## Penn-gap scaling of the dielectric contrast

**Premises.** Each phase, amorphous (a) or crystalline (c), has $N$ participating valence electrons per volume. Each electron is an undamped oscillator of free-electron mass $m$ and frequency $\omega_0$, driven by the macroscopic field; the ions are held fixed. The average optical gap is defined as $E=\hbar\omega_0$, and $\varepsilon$ is the relative electronic permittivity in SI form.

**Dimensional analysis.** The static response depends on $N$, $e^2/\varepsilon_0$, $m$ and $\omega_0$. Four quantities in three dimensions leave one group, $\Pi=Ne^2/(\varepsilon_0m\omega_0^2)$. Independent dipoles add, so $\varepsilon-1$ is linear in $N$ and equals $C\,\Pi$. A field $F\cos\omega t$ fixes $C$ through

$$m\ddot x+m\omega_0^2x=-eF\cos\omega t,\qquad x=-\frac{eF\cos\omega t}{m(\omega_0^2-\omega^2)}.$$

With polarisation $-Nex=\varepsilon_0(\varepsilon-1)F\cos\omega t$,

$$\chi\equiv\varepsilon-1=\frac{(\hbar\omega_p)^2}{E^2-(\hbar\omega)^2},\qquad \omega_p^2=\frac{Ne^2}{\varepsilon_0m}.$$

Hence $C=1$, and at $\omega\to0$

$$R\equiv\frac{\varepsilon_c-1}{\varepsilon_a-1}=\nu g^2,\qquad \nu=\frac{N_c}{N_a},\quad g=\frac{E_a}{E_c}.$$

$R$ is a pure power law in $\nu$ and $g$. Density and gap effects cancel at $\nu=1/g^2$.

**Density and gap regimes.** The vacuum term introduces a crossover into the full static permittivity ratio,

$$K=\frac{\varepsilon_c}{\varepsilon_a}=\frac{1+s}{1+\chi_a},\qquad s=\nu g^2\chi_a=\chi_c,$$

where $\chi_a$ and $\chi_c$ are static values. At fixed $\chi_a$:

- Small $\nu$ or $g$: $K\to1/(1+\chi_a)$, with relative correction $s$.
- Large $\nu$ or $g$: $K\to s/(1+\chi_a)$, with relative correction $1/s$.
- Crossover: $s=1$, thus $\nu=1/(g^2\chi_a)$ or $g=1/\sqrt{\nu\chi_a}$.

**Polarisability regimes.** At fixed $R$, expansion in $\chi_a$ or $1/\chi_a$ gives

$$K=1+(R-1)\chi_a+O(\chi_a^2),\qquad K=R+\frac{1-R}{\chi_a}+O(\chi_a^{-2}).$$

At $\chi_a=1$, or $E_a=\hbar\omega_{p,a}$, $K=(1+R)/2$ lies midway between the limits.

**Photon-energy regimes.** For $w=\hbar\omega$ the susceptibility ratio is $R_w=\nu(E_a^2-w^2)/(E_c^2-w^2)$. Below and above both gaps, respectively,

$$R_w=R\left[1+w^2\left(\frac1{E_c^2}-\frac1{E_a^2}\right)+O(w^4)\right],$$

$$R_w=\nu\left[1+\frac{E_c^2-E_a^2}{w^2}+O(w^{-4})\right].$$

For $E_c<E_a$, the regimes are separated by a pole at $w=E_c$ and a zero at $w=E_a$; between them $R_w<0$.

**Numbers for a model AgInSbTe recording layer.** Assumed parameters are $N_a=$ 1.5 × 10²³ cm⁻³, $N_c=$ 1.6 × 10²³ cm⁻³, $E_a=$ 3.5 eV and $E_c=$ 2.5 eV. The results belong to this model.

Gap ratio $g$ is varied on logarithmic axes to show $K$ and its two limits, with $\nu=$ 1.07 and $\chi_a=$ 16.9 held fixed. The full ratio leaves the constant small-$g$ limit and joins the line proportional to $g^2$; where the limits cross, at $g=$ 0.236, $K$ is twice their common value. The model's own gap ratio, $g=$ 1.4, lies well on the large-$g$ side.

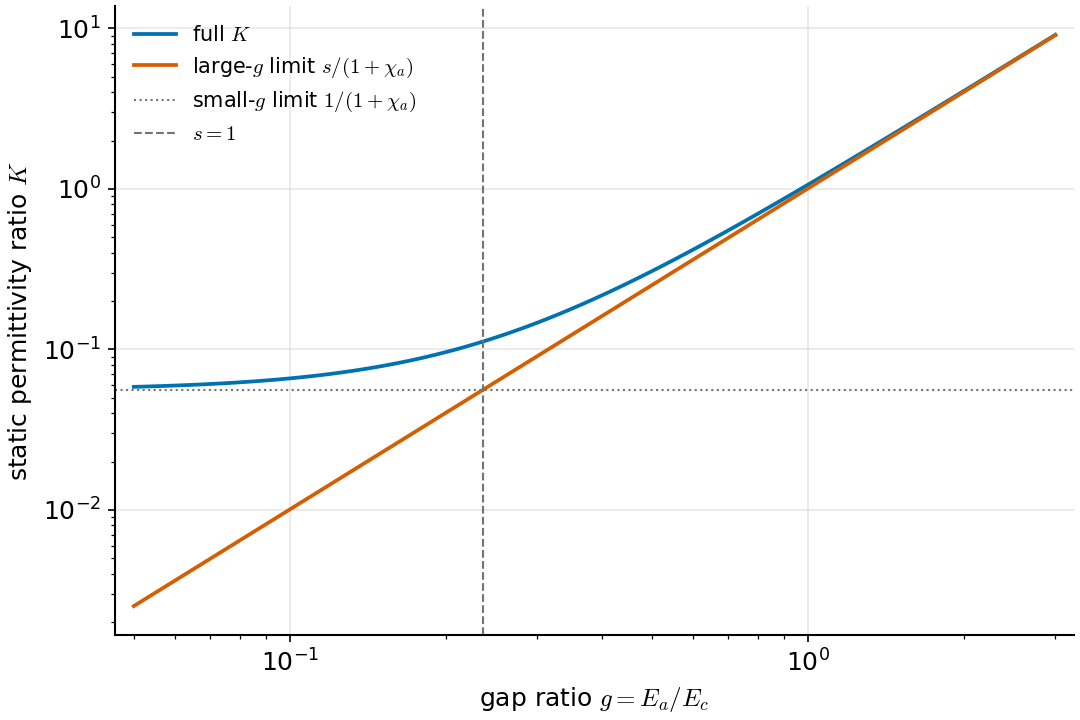

| Quantity | Value |
|---|---|
| $\hbar\omega_{p,a}$ | 14.4 eV |
| $\varepsilon_a$, $\varepsilon_c$ | 17.9, 36.3 |
| $R$ | 2.09 |
| $K$ | 2.03 |
| $K$ from the large-$\chi_a$ expansion | 2.03 |
| $\nu$ at $s=1$, other parameters fixed | 0.0302 |
| $g$ at $s=1$, other parameters fixed | 0.236 |
| $\nu$ at $R=1$, $g$ fixed | 0.510 |

At a photon energy of 0.5 eV, $R_w=$ 2.133, while the low-energy expansion through $w^2$ gives 2.132.